# Neutral segregation coefficient for a growing oxide

A dopant with the same concentration on both sides of a silicon–oxide interface has segregation coefficient 1. This guide derives the coefficient at which oxidation leaves a uniform doping profile unchanged, and that coefficient differs from 1. Cover each solution until you have written down your prediction.

**Conventions and premises**

- The coordinate $x$ is fixed to the silicon lattice and points into the silicon. The original surface is at $x=0$.
- The oxide has thickness $X(t)$, with $X(0)=0$ and $\dot X>0$ for $t>0$. It expands along the surface normal alone.
- Growing an oxide thickness $dX$ consumes a silicon thickness $b\,dX$, with an assumed constant $b=$ 0.44. The interface is therefore at $s(t)=bX(t)$.
- $C(x,t)$ is the dopant concentration per volume in silicon, and $C_s>0$ is its value at the interface. The oxide that forms there has concentration $C_{ox}$, and $m=C_s/C_{ox}$ is constant.
- New oxide forms at the interface. Dopant is immobile in the oxide: it moves along with the oxide and does not leave through the outer surface. No dopant is stored in the interface itself.
- In silicon the dopant obeys Fick's law with constant diffusivity $D$. The flux $J=-D\,\partial C/\partial x$ is measured relative to the silicon lattice and is positive into the silicon. Its interface value is $J_s$.
- The silicon starts with uniform concentration $C_B$ unless a problem says otherwise. *Pile-up* means $C_s>C_B$, and *depletion* means $C_s<C_B$.

## Problem 1: What one step of growth releases and takes up

The oxide grows by a small thickness $dX$. To first order in $dX$, find the dopant per area released by the consumed silicon and the dopant per area taken up by the new oxide. What is their ratio?

**Predict first.** Let $m=1$, so that both materials hold the same concentration. Does the new oxide take up less dopant than the consumed silicon released, the same amount, or more?

### Solution

The consumed silicon strip has thickness $b\,dX$ and concentration $C_s$. It releases

$$dN_{rel}=C_s\,b\,dX .$$

The new oxide has thickness $dX$ and concentration $C_s/m$. It takes up

$$dN_{ox}=\frac{C_s}{m}\,dX .$$

The ratio is

$$\frac{dN_{ox}}{dN_{rel}}=\frac{1}{mb}.$$

For $m=1$ the ratio is $1/b=$ 2.27, so the oxide takes up more than the strip released. The concentrations are equal, but the new oxide is thicker than the silicon it replaced. The segregation coefficient compares concentrations, whereas conservation compares amounts.

## Problem 2: The flux at the moving interface

Use the two amounts to find $J_s$. Then confirm the result from the total amount of dopant in the silicon.

**Predict first.** If the oxide takes up more than the strip released, where does the difference come from, and which sign must $J_s$ have?

### Solution

The released dopant either enters the oxide or diffuses into the remaining silicon. During $dt$ the latter amount is $J_s\,dt$, so

$$C_s b\,dX=\frac{C_s}{m}\,dX+J_s\,dt .$$

Division by $dt$ gives

$$\boxed{J_s=C_s\,\frac{dX}{dt}\left(b-\frac1m\right)}$$

When the oxide needs more than the strip supplies, $J_s$ is negative: silicon behind the interface supplies the difference.

For the confirmation, choose a fixed plane $x=L$ deeper than the interface. The lower limit of the integral moves, so Leibniz's rule and the diffusion equation give

$$\frac{d}{dt}\int_{s}^{L}C\,dx=-C_s\dot s+J_s-J(L,t).$$

Insert $\dot s=b\dot X$ and the boxed flux:

$$\frac{d}{dt}\int_{s}^{L}C\,dx+J(L,t)=-\frac{C_s}{m}\dot X .$$

The right-hand side is minus the rate at which the oxide gains dopant. Conservation holds.

This also separates two statements. The amount of dopant in the silicon falls for every finite $m$, because the oxide takes some. The interface concentration can still rise, because the silicon is being consumed as well.

## Problem 3: The neutral coefficient

For which $m$ does a uniform profile stay uniform, whatever the growth law $X(t)$? What happens on either side of that value?

**Predict first.** Should the neutral value depend on $D$ or on the growth rate? Look at the factors in the boxed flux before you answer.

### Solution

The uniform profile $C=C_B$ satisfies the diffusion equation and has zero flux. It satisfies the interface condition if

$$C_B\,\dot X\left(b-\frac1m\right)=0 .$$

Since $C_B>0$ and $\dot X>0$, this requires

$$\boxed{m_0=\frac1b}$$

With the assumed $b$, $m_0=$ 2.27. Neither $D$ nor the growth rate appears in it.

Now take $m>m_0$. Then $J_s>0$, and hence $\partial C/\partial x<0$ at the interface. To turn this slope into a statement about $C_s$, let $\dot X$ be finite, let $C$ be continuous down to $t=0$, and let $C$ approach $C_B$ uniformly at great depth.

1. By the maximum principle for the diffusion equation, a concentration below $C_B$ would require a minimum below $C_B$ at the interface at some $t>0$.
2. There the concentration decreases into the silicon, so points just inside have lower values. The interface cannot hold that minimum.
3. Hence $C\ge C_B$ throughout the silicon. Since $C_s$ exceeds the values just inside, $C_s>C_B$.

This is pile-up. For $m<m_0$ the slope has the opposite sign, and the same argument with a maximum in place of the minimum gives depletion.

| Coefficient | Flux $J_s$ | Interface |
|---|---|---|
| $m<1/b$ | negative | depletion |
| $m=1/b$ | zero | unchanged |
| $m>1/b$ | positive | pile-up |

## Problem 4: A profile that travels with the interface

Let the interface move at constant speed $v=b\dot X$. In this problem, drop the uniform initial condition and seek a profile that keeps its shape in the frame of the interface and tends to $C_B$ at depth. Find $C_s$.

**Predict first.** In a steady frame the excess or deficit in the silicon no longer changes. How much dopant must the oxide then take up for each unit of consumed silicon thickness?

### Solution

Try

$$C=C_B+a\,e^{-v(x-vt)/D}.$$

Both $\partial C/\partial t$ and $D\,\partial^2C/\partial x^2$ equal $(v^2/D)\,a\,e^{-v(x-vt)/D}$, so the diffusion equation holds. At the interface $C_s=C_B+a$ and $J_s=va$. With $\dot X=v/b$ the flux condition becomes

$$va=(C_B+a)\,\frac vb\left(b-\frac1m\right)=(C_B+a)\,v\left(1-\frac1{mb}\right).$$

Cancel $v$ and collect terms to obtain $(C_B+a)/(mb)=C_B$. Therefore

$$C_s=mb\,C_B,\qquad C_{ox}=b\,C_B .$$

The oxide takes up $C_{ox}\,dX=C_B\,b\,dX$, which is the amount that undisturbed silicon of the consumed thickness contains. The product $mb$ decides the outcome again: $C_s$ lies above $C_B$ for $mb>1$ and below it for $mb<1$.

## Problem 5: Parabolic growth from a uniform start

Now let $X=\sqrt{Bt}$ with constant $B$, and restore the uniform initial profile. Here $\dot X$ is unbounded as $t\to0$, so the finite-rate argument of Problem 3 does not apply. Find $C_s$ explicitly.

**Predict first.** The interface depth and the diffusion length both grow as $\sqrt t$. Will $C_s$ drift with time or stay constant?

### Solution

Use the diffusion solution

$$C=C_B+A\,\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right),$$

with constant $A$. For fixed $x>0$ it tends to $C_B$ as $t\to0$. At the interface the argument is the constant

$$\lambda=\frac{b\sqrt{Bt}}{2\sqrt{Dt}}=\frac b2\sqrt{\frac BD},$$

so $C_s=C_B+A\operatorname{erfc}\lambda$ stays constant for $t>0$.

The derivative of the complementary error function gives

$$J_s=A\sqrt{\frac{D}{\pi t}}\;e^{-\lambda^2}.$$

Set this equal to $C_s\,\tfrac12\sqrt{B/t}\,(b-1/m)$, and use $\tfrac b2\sqrt{B/D}=\lambda$:

$$A=\sqrt\pi\,\lambda e^{\lambda^2}\left(1-\frac1{mb}\right)C_s .$$

Define $g=\sqrt\pi\,\lambda e^{\lambda^2}\operatorname{erfc}\lambda$. Inserting $A$ into $C_s=C_B+A\operatorname{erfc}\lambda$ yields

$$\boxed{\frac{C_B}{C_s}=(1-g)+\frac{g}{mb}}$$

**Predict again.** This looks like a weighted average of 1 and $1/(mb)$. What must be shown about $g$ to make it one?

The weights must be positive, that is, $0<g<1$. The lower bound follows from $\lambda>0$. For the upper bound, note that $u/\lambda>1$ for $u>\lambda$:

$$\operatorname{erfc}\lambda=\frac2{\sqrt\pi}\int_\lambda^\infty e^{-u^2}du<\frac2{\sqrt\pi}\int_\lambda^\infty\frac u\lambda e^{-u^2}du=\frac{e^{-\lambda^2}}{\sqrt\pi\,\lambda}.$$

Multiplication by $\sqrt\pi\,\lambda e^{\lambda^2}$ gives $g<1$. Thus, for $mb\ne1$, $C_s$ lies strictly between $C_B$ and $mb\,C_B$. For $mb=1$ it equals $C_B$. The neutral value $m_0=1/b$ therefore holds for parabolic growth too.

## Problem 6: A dopant that prefers silicon and still depletes

A hypothetical dopant has $m=$ 1.5. The silicon is initially doped to $C_B=$ 10¹⁷ cm$^{-3}$ and oxidized for 3600 s. The model uses parabolic growth with assumed $B=$ 4 × 10⁻¹⁴ cm²/s and assumed $D=$ 10⁻¹⁴ cm²/s. Find the sign of the flux, the interface concentrations and the change in the silicon's dopant content relative to uniform doping.

**Predict first.** The dopant is more concentrated in silicon than in the oxide at the interface. Does it pile up? Compare $m$ with $1/b$ before you calculate.

### Solution

**Sign.** The coefficient exceeds 1 but is smaller than $1/b=$ 2.27. The bracket in the flux is

$b-1/m=$ −0.227,

so dopant flows out of the silicon towards the interface. Each new oxide layer takes up 1.52 times the dopant released by the silicon it replaces.

**Interface concentrations.** The model parameters give $\lambda=$ 0.440 and $g=$ 0.505. The result of Problem 5 then gives

- $C_s/C_B=$ 0.793, hence $C_s=$ 7.93 × 10¹⁶ cm$^{-3}$;
- $C_{ox}=C_s/m=$ 5.29 × 10¹⁶ cm$^{-3}$.

The interface is depleted. Its concentration lies between $C_B$ and $mb\,C_B=$ 6.60 × 10¹⁶ cm$^{-3}$, as the weighted average requires.

**Flux at the end.** The oxide thickness is $X=$ 120 nm and the consumed silicon thickness is $s=$ 52.8 nm. With $\dot X=X/(2t)$,

$J_s=$ −3.00 × 10⁷ cm$^{-2}$ s$^{-1}$.

**Dopant balance.** Since $C_s$ is constant, the oxide is uniformly doped and contains $C_sX/m=$ 6.35 × 10¹¹ cm$^{-2}$. The consumed thickness originally contained $C_Bs=$ 5.28 × 10¹¹ cm$^{-2}$. The remaining silicon therefore differs from uniform doping by

$$Q=\int_s^\infty(C-C_B)\,dx=C_Bs-\frac{C_sX}{m},$$

which is −1.07 × 10¹¹ cm$^{-2}$. The negative sign marks a deficit.

**Last prediction.** Keep $b$, $B$ and $D$, and change $m$ alone. Where in the table below does depletion turn into pile-up?

| $m$ | $b-1/m$ | Uptake/release, $1/(mb)$ | $C_s/C_B$ | Interface |
|---|---|---|---|---|
| 1 | −0.560 | 2.27 | 0.609 | depletion |
| 1.5 | −0.227 | 1.52 | 0.793 | depletion |
| 2.27 | 0 | 1 | 1 | neutral |
| 4 | 0.190 | 0.568 | 1.28 | pile-up |

The change occurs at $m=1/b$. Under the stated premises, a dopant with $1<m<1/b$ has a lower concentration in the oxide than in the adjacent silicon, yet the growing oxide depletes the silicon interface.

All three curves cross $C_s/C_B=1$ at the same coefficient, $m=1/b=$ 2.27. They show the interface concentration for parabolic growth against $m$ for three diffusivities $D$, with $b=$ 0.44 and $B=$ 4 × 10⁻¹⁴ cm²/s held fixed. A smaller $D$ moves $C_s$ farther from $C_B$ on either side of the crossing, but between $m=1$ and $m=1/b$ every curve shows depletion.

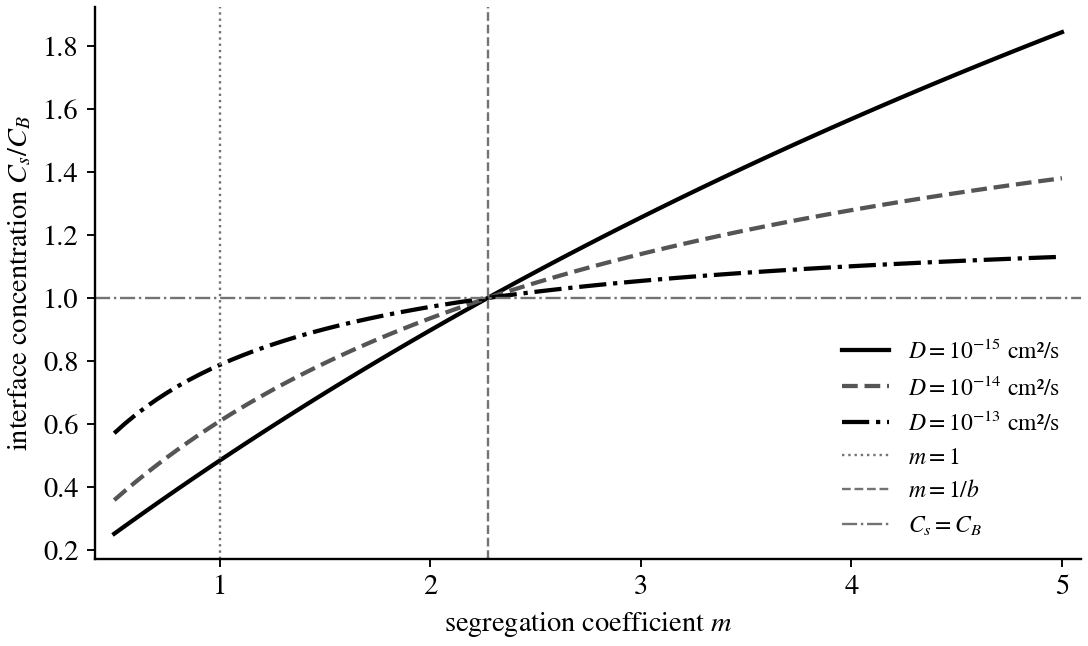

